PROBLEM. A uniform three-dimensional electron gas with density parameter r_s = 3.25 serves as a model of the conduction electrons in a metal line. Hartree atomic units hold throughout. N electrons fill a periodic cubic cell of side L and volume V = L³, with ρ = N/V and ω_p² = 4πρ.

A variational calculation uses a determinant times exp[−Σ_{i<j} u(r_ij)], where u(r) = (1/V) Σ_k u_k exp(ik·r). At small k, u_k → Ω/(ρk²), with one unknown Ω for all cells. Z(N) is the drop of the twist-averaged momentum distribution n(k) as k crosses k_F outwards. These values were made for the exercise and rounded:

N = 54: Z = 0.842
N = 128: Z = 0.790
N = 250: Z = 0.764
N = 432: Z = 0.744

The errors are independent, each with standard deviation σ = 0.002, rounding included. Infer Z(∞) and Ω, with their errors.

COMMENTS ON THE SOLUTION

[1] Beside “S_k → (1/2)k²/Ω”.
Let ρ_k = Σ_j exp(−ik·r_j) and S_k = ⟨|ρ_k|²⟩/N. Take the long-wavelength modes as independent Gaussian variables. The determinant alone gives them the weight exp[−(1/2) Σ_k |ρ_k|²/(N S⁰_k)], and the squared pair factor multiplies this by exp[−(1/V) Σ_k u_k|ρ_k|²]. Adding the exponents gives

1/S_k = 1/S⁰_k + 2ρu_k.

For free fermions S⁰_k ∝ k at small k, so 1/S⁰_k grows as 1/k while ρu_k → Ω/k² grows faster. Hence S_k → (1/2)k²/Ω. The random-phase approximation (RPA) sets Ω = ω_p, which turns u_k into 4π/(ω_p k²). Here Ω stays free.

[2] Beside “u_k − ρu_k²S_k → u_k/2”.
n(k) is the Fourier transform of the one-body density matrix, which compares the wave function before and after one electron moves from r to r + s. The pair factor changes by exp(−W), with

W = (1/V) Σ_k u_k exp(ik·r) [exp(ik·s) − 1] ρ′_k,

where ρ′_k = Σ_j exp(−ik·r_j) runs over the other electrons. The k = 0 term vanishes.

Since ⟨exp(ik·r) ρ′_k⟩ = S_k − 1, the mean is
⟨W⟩ = (1/V) Σ_k u_k(1 − S_k)(1 − cos k·s).

To leading order in 1/N the variance of ρ′_k is N S_k. With |exp(ik·s) − 1|² = 2(1 − cos k·s),
Var W = (2ρ/V) Σ_k u_k²S_k(1 − cos k·s).

For Gaussian W, ⟨exp(−W)⟩ = exp(−⟨W⟩ + Var W/2). The result is exp[−(1/V) Σ_k w_k(1 − cos k·s)], with

w_k = u_k(1 − S_k) − ρu_k²S_k.

At small k, S_k drops out beside 1, and ρu_kS_k → 1/2. The mean contributes u_k, the fluctuations take half of it back, and w_k → u_k/2 = Ω/(2ρk²) = 2πΩ/(ω_p²k²).

[3] Beside “Z is the jump”: where does the cosine go?
Assume that the factor from [2] multiplies a remainder whose own jump z₀ does not depend on L. Write G_N = (1/V) Σ_{k≠0} w_k and split the factor into exp(−G_N) times exp[(1/V) Σ_{k≠0} w_k cos k·s].

Expand the second exponential. Its leading 1 leaves momenta unchanged and keeps the jump. The linear term brings in occupations at k − q with q ≠ 0. These do not jump when k crosses the Fermi sphere at a generic point, where k − q lies off the sphere. The quadratic term contains pairs q, −q with zero total shift; they add (1/V²) Σ_{q≠0} w_q²/2, which scales as 1/L². To first order in 1/L, therefore, Z(N) = z₀ exp(−G_N).

In the infinite gas the cosine integral tends to Ω/(2ω_p²s) at large s. It vanishes as s → ∞, so Z(∞) = z₀ exp(−G_∞).

[4] Beside “the omitted long-wavelength term”.
The two exponents differ by an integral minus a sum without its k = 0 point:

Δ_N = G_∞ − G_N = [∫d³k/(2π)³ − (1/V) Σ_{k≠0}] w_k.

The 1/k² part of w_k gives a difference ∝ 1/L; a 1/k part gives 1/L² by the same scaling. Keep the first. Put k = 2πn/L with integer vectors n, and use 1/(πn²) = ∫₀^∞ exp(−πn²t) dt. Then

[∫d³k/(2π)³ − (1/V) Σ_{k≠0}] 4π/k² = C/L,
C = ∫₀^∞ [t^(−3/2) + 1 − θ(t)³] dt, θ(t) = Σ_m exp(−πm²t),

with m running over all integers. A factor exp(−πεn²), with ε → 0 at the end, makes the integral and the sum separately finite. The identity θ(t) = t^(−1/2) θ(1/t) folds the range 0 < t < 1 onto t > 1:

C = 3 − ∫₁^∞ (1 + t^(−1/2)) [θ(t)³ − 1] dt = 2.8373.

C/L is |v_M|, the magnitude of the Madelung potential of the cubic cell. Thus

Z(∞) = Z(N) exp(−Δ_N), Δ_N = CΩ/(2ω_p²L).

The finite cell lacks part of the suppression, so its Z is too large. For Ω = ω_p this is |v_M|/(2ω_p). With L = r_s(4πN/3)^(1/3) and ω_p = (3/r_s³)^(1/2), it scales as r_s^(1/2) N^(−1/3).

[5] Beside “extrapolate”.
Set y_i = ln Z_i and x_i = 1/L_i. The model is the straight line

y = a + bx, a = ln Z(∞), b = CΩ/(2ω_p²).

An error σ in Z_i is σ/Z_i in y_i to first order, so the weights are g_i = Z_i²/σ². Let g = Σg_i, let x̄ and ȳ be the weighted means, and let D = Σg_i(x_i − x̄)². Least squares gives

b = Σg_i(x_i − x̄)y_i/D, a = ȳ − bx̄.

The cell sides run from 19.8 to 39.6 bohr. The fit yields b = 4.87 bohr and a = −0.418. The weighted sum of squared residuals is 0.94, for four points and two parameters.

The extrapolation to 1/L = 0 is drawn here as ln Z against 1/L, with the four data points and the fitted line at r_s = 3.25. The points lie close to the line, which meets the vertical axis at a = ln Z(∞), well below the value −0.296 of the largest cell.

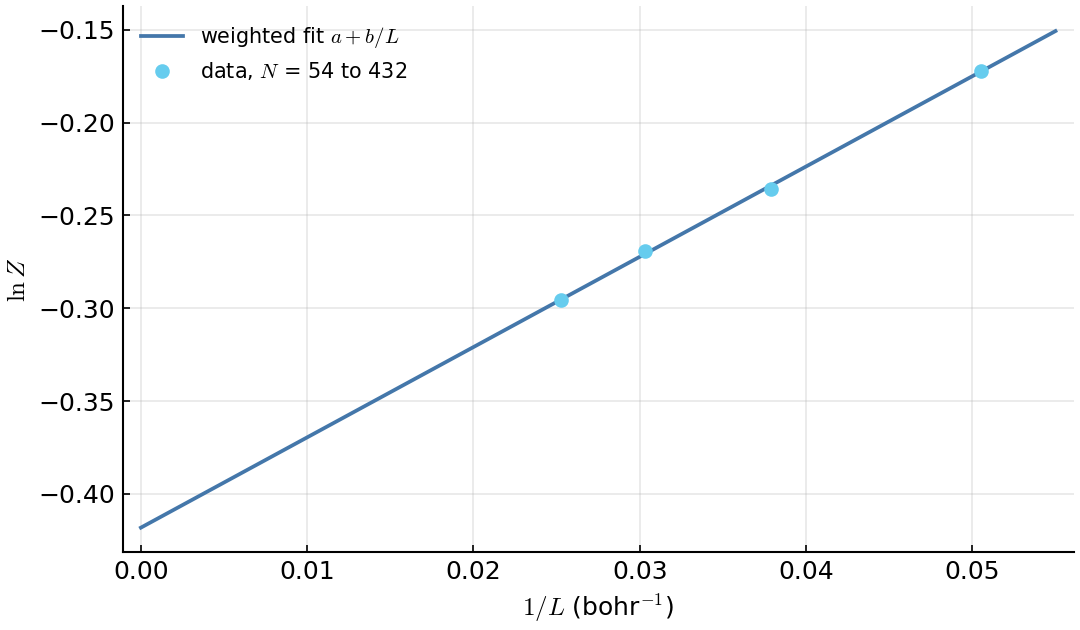

[6] Beside “with their errors”.
Independent data errors pass through these linear formulas as

Var b = 1/D, Var a = 1/g + x̄²/D, Cov(a,b) = −x̄/D.

Then σ_Z(∞) = Z(∞)(Var a)^(1/2) and σ_Ω = Ω(Var b)^(1/2)/b to first order, with r_s taken as error-free. The answers are

Z(∞) = 0.658 ± 0.003,
Ω = 2ω_p²b/C = 0.300 ± 0.008 hartree, or 8.16 ± 0.22 eV.

The correlation coefficient of a and b is −0.97: a slope fitted too steep goes with a Z(∞) fitted too low. A common small relative error in all Z_i, with the weights held fixed, shifts a alone. It passes in full to Z(∞) and leaves Ω unchanged.

[7] Beside “Ω = ω_p”.
The density gives ω_p = 0.296 hartree, which lies within one standard error of the inferred Ω. The data are thus compatible with the RPA amplitude. Imposing it fixes b = C/(2ω_p) and leaves a = ȳ − bx̄ with variance 1/g. This gives

Z(∞) = 0.6598 ± 0.0008.

The standard error of ln Z(∞) falls by the factor (1 + gx̄²/D)^(1/2) = 3.9. That gain rests on the premise Ω = ω_p; the two-parameter fit does not need it.